\section*{Fluorine transport through a C$_4$F$_8$/Ar film on polysilicon, inferred from etch rates}

\subsection*{The data and the question}

I have five etch runs on polysilicon under a fluorocarbon film from a C$_4$F$_8$/Ar plasma. In each run the film has a steady thickness $h_i$, and the silicon beneath it recedes at a steady rate $R_i$. All values are made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{ccc}
run & $h_i$ (nm) & $R_i$ (nm/s)\\
\hline
1 & 1.12 & 4.38\\
2 & 1.95 & 3.12\\
3 & 3.04 & 2.38\\
4 & 4.10 & 1.87\\
5 & 6.33 & 1.32
\end{tabular}
\end{center}

Each rate has a relative standard error $r=$ 2\%, and each thickness has a standard error $s=$ 0.05 nm. A separate made-up determination puts the concentration of mobile fluorine just inside the top of the film at $c_0=$ 2.0 nm$^{-3}$, with a relative standard error $r_c=$ 10\%. The quoted errors include rounding. I take all errors to have zero mean and to be independent of one another. For the silicon I use an assumed atomic density $n_{\mathrm{Si}}=$ 50 nm$^{-3}$, treated as free of error.

I want the fluorine diffusivity $D$ in the film, the reaction velocity $k$ at the film--silicon interface, and the standard errors of both.

\subsection*{Forward model}

I measure $x$ downward from the top of the film, in a frame that moves with the receding interface. The film material is at rest in this frame. My premises are:
\begin{itemize}
\item $D$, $k$ and $c_0$ are the same in all five runs;
\item fluorine is neither consumed nor released inside the film;
\item the interface consumes fluorine at a flux $k\,c(h)$;
\item all of this fluorine leaves as SiF$_4$, and silicon is lost in no other way.
\end{itemize}

In the steady state the flux $J=-D\,dc/dx$ is independent of $x$, so the concentration falls linearly from $c_0$ to an interface value $c_i$. Equating supply and consumption gives
\begin{equation}
J=\frac{D(c_0-c_i)}{h}=k c_i ,
\qquad
c_i=\frac{c_0}{1+kh/D}.
\end{equation}
Each silicon atom takes four fluorine atoms, so $R=J/(4n_{\mathrm{Si}})$, and
\begin{equation}
R=\frac{D c_0}{4 n_{\mathrm{Si}}\,(h+\lambda)},
\qquad
\lambda=\frac{D}{k}.
\end{equation}
The length $\lambda$ is the film thickness at which diffusion and interface reaction offer equal resistance. For $h\gg\lambda$ the rate tends to $Dc_0/(4n_{\mathrm{Si}}h)$, which is the inverse-thickness law.

\subsection*{What the rates can determine}

The reciprocal rate $y=1/R$ is a straight line in $h$:
\begin{equation}
y=a+bh,
\qquad
a=\frac{4n_{\mathrm{Si}}}{k c_0},
\qquad
b=\frac{4n_{\mathrm{Si}}}{D c_0}.
\end{equation}
The intercept carries the interface and the slope carries the film. Their ratio gives $\lambda=a/b$ without $c_0$ or $n_{\mathrm{Si}}$.

If I multiply $D$ and $k$ by a common factor and divide $c_0$ by it, every rate stays the same. Steady rates therefore fix the products $Dc_0$ and $kc_0$, but not the three parameters separately. This is why I need the separate value of $c_0$.

\subsection*{The fit}

A relative error $r$ in $R_i$ gives $y_i$ a standard error $r/R_i$. I therefore weight each point with $w_i=R_i^2$ and minimise $\sum_i w_i(y_i-a-bh_i)^2$. The thickness errors do not enter the weights; they enter the error calculation below. Setting the derivatives with respect to $a$ and $b$ to zero gives
\begin{equation}
\sum_i w_i(y_i-a-bh_i)=0,
\qquad
\sum_i w_i h_i(y_i-a-bh_i)=0 .
\end{equation}
With the weighted mean $\bar h=\sum_i w_ih_i/\sum_i w_i$ and $Q=\sum_i w_i(h_i-\bar h)^2$, the solution is a pair of weighted sums over the data:
\begin{equation}
b=\sum_i\beta_i y_i,
\quad
a=\sum_i\alpha_i y_i,
\quad
\beta_i=\frac{w_i(h_i-\bar h)}{Q},
\quad
\alpha_i=\frac{w_i}{\sum_j w_j}-\bar h\beta_i .
\end{equation}
From these definitions I read off four identities that I use below:
\begin{equation}
\sum_i\beta_i=0,\quad \sum_i\beta_ih_i=1,\quad
\sum_i\alpha_i=1,\quad \sum_i\alpha_ih_i=0 .
\end{equation}

The data give $a=$ 0.116 s/nm and $b=$ 0.102 s/nm$^2$, hence
\begin{equation}
\lambda=\frac{a}{b}= 1.15\ \mathrm{nm}.
\end{equation}

\subsection*{How the data errors reach the line}

Let the measured rate be the true rate times $1+\rho_i$, and let the measured thickness be the true thickness plus $\eta_i$. To first order in the errors, the measured quantities then obey
\begin{equation}
y_i=a+bh_i+e_i,
\qquad
e_i=-y_i\rho_i-b\eta_i ,
\end{equation}
where $a$ and $b$ are the true coefficients. The thickness error appears with the slope as its factor, because a reading that is too large places the point too far to the right on a rising line.

I insert this into the weighted sums and use the four identities. The fitted coefficients differ from the true ones by
\begin{equation}
\delta a=\sum_i\alpha_ie_i,
\qquad
\delta b=\sum_i\beta_ie_i .
\end{equation}
The factors $\alpha_i$ and $\beta_i$ themselves depend on the measured values, but here they multiply $e_i$, so their own errors contribute at second order. Differentiating $\lambda=a/b$ gives
\begin{equation}
\delta\lambda=\frac{\delta a-\lambda\,\delta b}{b}
=\frac1b\sum_i g_i e_i,
\qquad
g_i=\alpha_i-\lambda\beta_i .
\end{equation}

Since the errors are independent, $e_i$ has the variance
\begin{equation}
v_i=\frac{r^2}{R_i^2}+b^2s^2 ,
\end{equation}
and the variances of the results are
\begin{equation}
\sigma_a^2=\sum_i\alpha_i^2v_i,\qquad
\sigma_b^2=\sum_i\beta_i^2v_i,\qquad
\sigma_\lambda^2=\frac1{b^2}\sum_i g_i^2v_i .
\end{equation}
I evaluate them with the measured $R_i$ and the fitted $b$ and $\lambda$.

The relative standard errors are 7.0\% for the intercept and 2.9\% for the slope. For the length I find $\sigma_\lambda=$ 0.11 nm, or 9.6\%. This is larger than the quadrature sum of the first two, 7.6\%. The reason is the covariance $\sigma_{ab}=\sum_i\alpha_i\beta_iv_i$, which enters as
\begin{equation}
\frac{\sigma_\lambda^2}{\lambda^2}
=\frac{\sigma_a^2}{a^2}+\frac{\sigma_b^2}{b^2}
-\frac{2\sigma_{ab}}{ab} .
\end{equation}
Here $\sigma_{ab}$ is negative: an error that raises the intercept tends to lower the slope, and both changes raise $\lambda$.

The sum for $\sigma_\lambda^2$ also shows where the error comes from. Thickness errors alone would give 0.072 nm, and rate errors alone 0.083 nm. Run 1, with the thinnest film, supplies 68\% of the variance. If I can repeat one run to improve $\lambda$, it should be this one.

\subsection*{Does the line describe the data?}

I compare each residual with the standard error of its point, using $z_i=(y_i-a-bh_i)/\sqrt{v_i}$.

\begin{center}
\begin{tabular}{cccc}
run & measured $R_i$ (nm/s) & fitted $R_i$ (nm/s) & $z_i$\\
\hline
1 & 4.38 & 4.35 & $-0.27$\\
2 & 3.12 & 3.18 & $0.74$\\
3 & 2.38 & 2.35 & $-0.51$\\
4 & 1.87 & 1.88 & $0.17$\\
5 & 1.32 & 1.32 & $-0.11$
\end{tabular}
\end{center}

Every $z_i$ is smaller than 1 in magnitude, so these five points give me no reason to add a further parameter.

\subsection*{Diffusivity and reaction velocity}

With the separate value of $c_0$, the slope and the intercept give
\begin{equation}
D=\frac{4n_{\mathrm{Si}}}{b c_0},
\qquad
k=\frac{4n_{\mathrm{Si}}}{a c_0}.
\end{equation}
Taking logarithmic differentials and using the independence of $c_0$ from the rate and thickness data, I obtain
\begin{equation}
\frac{\sigma_D^2}{D^2}=\frac{\sigma_b^2}{b^2}+r_c^2,
\qquad
\frac{\sigma_k^2}{k^2}=\frac{\sigma_a^2}{a^2}+r_c^2 .
\end{equation}
The results, with one standard error, are
\begin{equation}
D=(985\pm 100)\ \mathrm{nm^2/s},
\qquad
k=(859\pm 100)\ \mathrm{nm/s}.
\end{equation}
In both cases the error of $c_0$ is the larger contribution. It shifts $D$ and $k$ by the same factor, so it cancels in $\lambda=D/k$. I must therefore not compute $\sigma_\lambda$ from $\sigma_D$ and $\sigma_k$ as if these were independent. Both values also scale with the assumed $n_{\mathrm{Si}}$.

\subsection*{Errors common to all runs}

Independent errors are one case; a calibration error shared by all runs is another. Suppose first that every measured rate is too large by the same factor. Then $a$ and $b$ are both too small by that factor, $D$ and $k$ are too large by it, and $\lambda$ is unchanged.

Suppose next that every thickness reading is too large by $\Delta$. The true line, written in terms of the reading $h$, is
\begin{equation}
y=a+b(h-\Delta)=(a-b\Delta)+bh .
\end{equation}
The slope survives, so $D$ is unaffected, while the fitted length is too small by exactly $\Delta$. For an assumed offset $\Delta=$ 0.10 nm, the corrected length is 1.25 nm and the corrected reaction velocity is 790 nm/s. More runs with the same offset would not reduce this error.

\subsection*{How close these films are to the inverse-thickness law}

The local exponent of the rate follows from the forward model:
\begin{equation}
-\frac{d\ln R}{d\ln h}=\frac{h}{h+\lambda}.
\end{equation}
With the fitted $\lambda$ it rises from 0.49 in run 1 to 0.85 in run 5. The data thus lie between a rate independent of thickness (exponent 0) and the inverse law (exponent 1).

The film thickness $h$ is varied on a logarithmic axis, and the measured and fitted etch rates are plotted against it, with $a=$ 0.116 s/nm and $b=$ 0.102 s/nm$^2$ held fixed. The thin-film limit $1/a$ and the inverse-thickness law cross at $h=\lambda=$ 1.15 nm, where the fitted rate is half the value of either limit. The measured points follow the bend between the two limits and approach the inverse law from below as the film thickens.

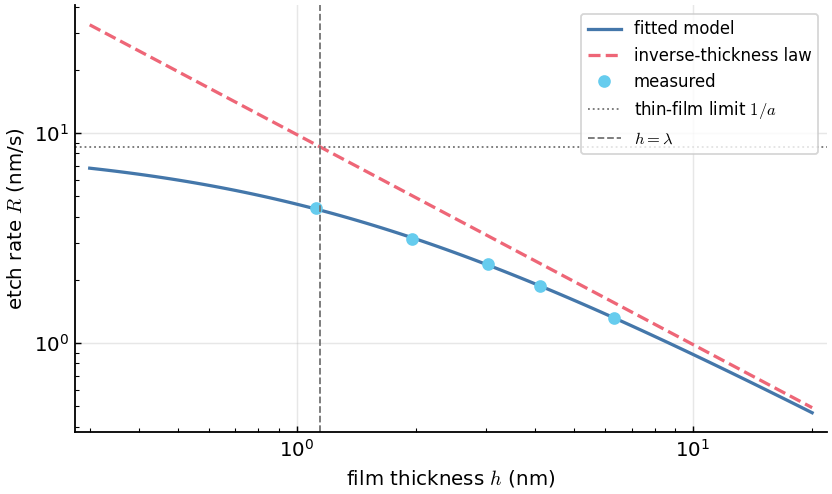

Had I applied the inverse law directly to run 5, I would have obtained
\begin{equation}
D_{\mathrm{app}}=\frac{4n_{\mathrm{Si}}R_5h_5}{c_0}
= 836\ \mathrm{nm^2/s},
\end{equation}
which is below the fitted $D$. The model explains the sign: $D_{\mathrm{app}}=D\,h/(h+\lambda)$, because the interface resistance has been charged to the film.

The inverse law overestimates the rate by the fraction $\lambda/h$. To keep this below a tolerance $\varepsilon$, I need
\begin{equation}
h>\frac{\lambda}{\varepsilon}.
\end{equation}
For $\varepsilon=$ 10\% the limit is 11.5 nm, with a standard error $\sigma_\lambda/\varepsilon=$ 1.1 nm. All five films are thinner than this limit, so at this tolerance I keep $\lambda$ in the rate law throughout the measured range.